Electrons in a non-degenerate bulk semiconductor, scattered only by charged impurities, have a momentum relaxation time $\tau=\tau_0(E/kT)^{3/2}$: fast electrons keep their momentum longest. If they ignore one another, the mobility is $\mu_L=(e/m)\langle\tau\rangle$, where the average has weight $E^{3/2}e^{-E/kT}$ and $m$ is the effective mass. Electron-electron collisions conserve total momentum, yet they pass it from fast electrons to slow ones, which soon lose it to the impurities. When such collisions dominate, the rates are averaged instead, and $\mu_D=(e/m)/\langle1/\tau\rangle$. The number of electrons per impurity, $n/N_I$, decides which formula applies.

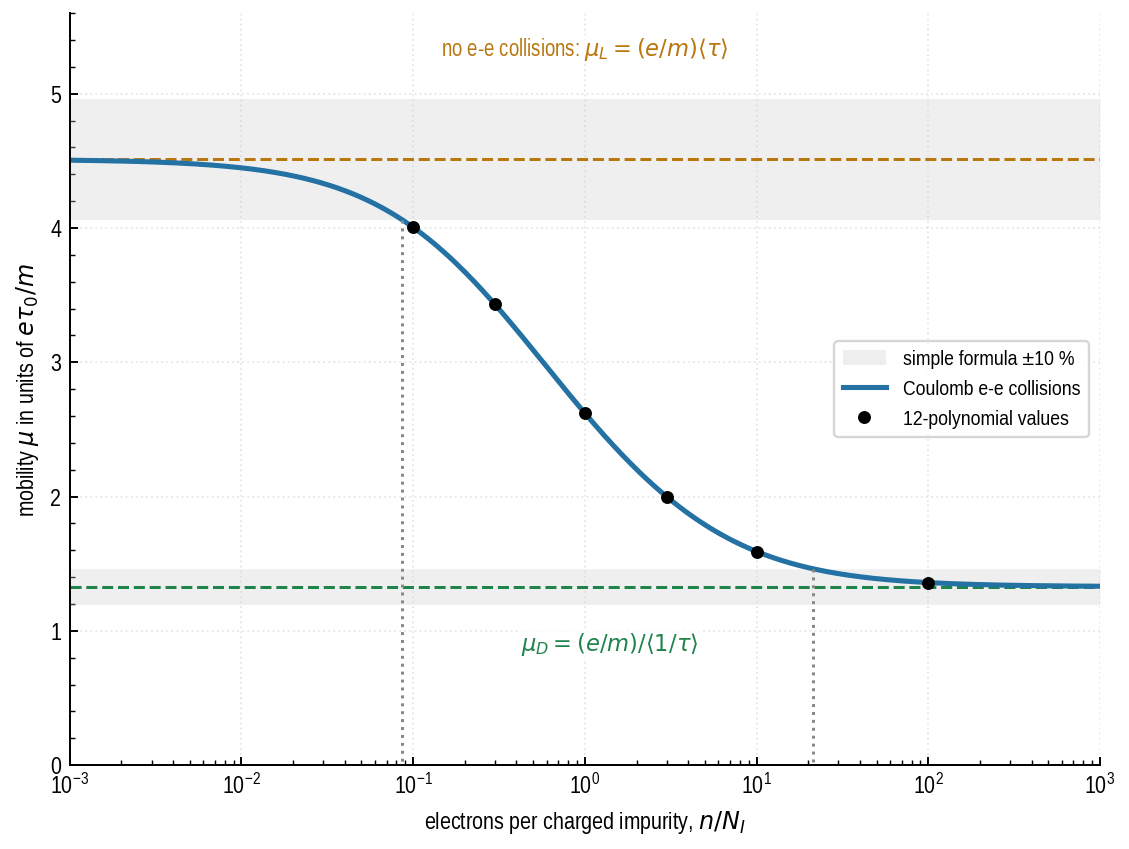

The blue curve solves the kinetic equation with both kinds of Coulomb collision, using one fixed Coulomb logarithm for all. Follow it from the left until it leaves the upper grey band, at the first dotted line. Up to there, $n/N_I\lesssim0.09$, $\mu_L$ is good to 10%. The lower band takes over only at the second dotted line, so $\mu_D$ needs $n/N_I\gtrsim20$. Between them lie more than two decades in which neither formula meets that tolerance.

How much of this axis can a doped crystal reach? With singly charged donors and acceptors, neutrality requires $n=N_D^+-N_A^-$, while every ion scatters: $N_I=N_D^++N_A^-$. Hence $n\le N_I$, and the right half of the figure is closed to such a crystal. To use $\mu_L$ within 10%, it must satisfy

$$\frac{N_A^-}{N_D^+}=\frac{1-n/N_I}{1+n/N_I}\gtrsim\frac{1-0.09}{1+0.09}\approx0.83,$$

or roughly five ionized acceptors for every six ionized donors. The simple formula therefore belongs to strongly compensated material. Without acceptors, $n=N_I$; read the blue curve there and compare it with the dashed lines. $\mu_L$ is too high by about 70%, while $\mu_D$ gives only about half the mobility.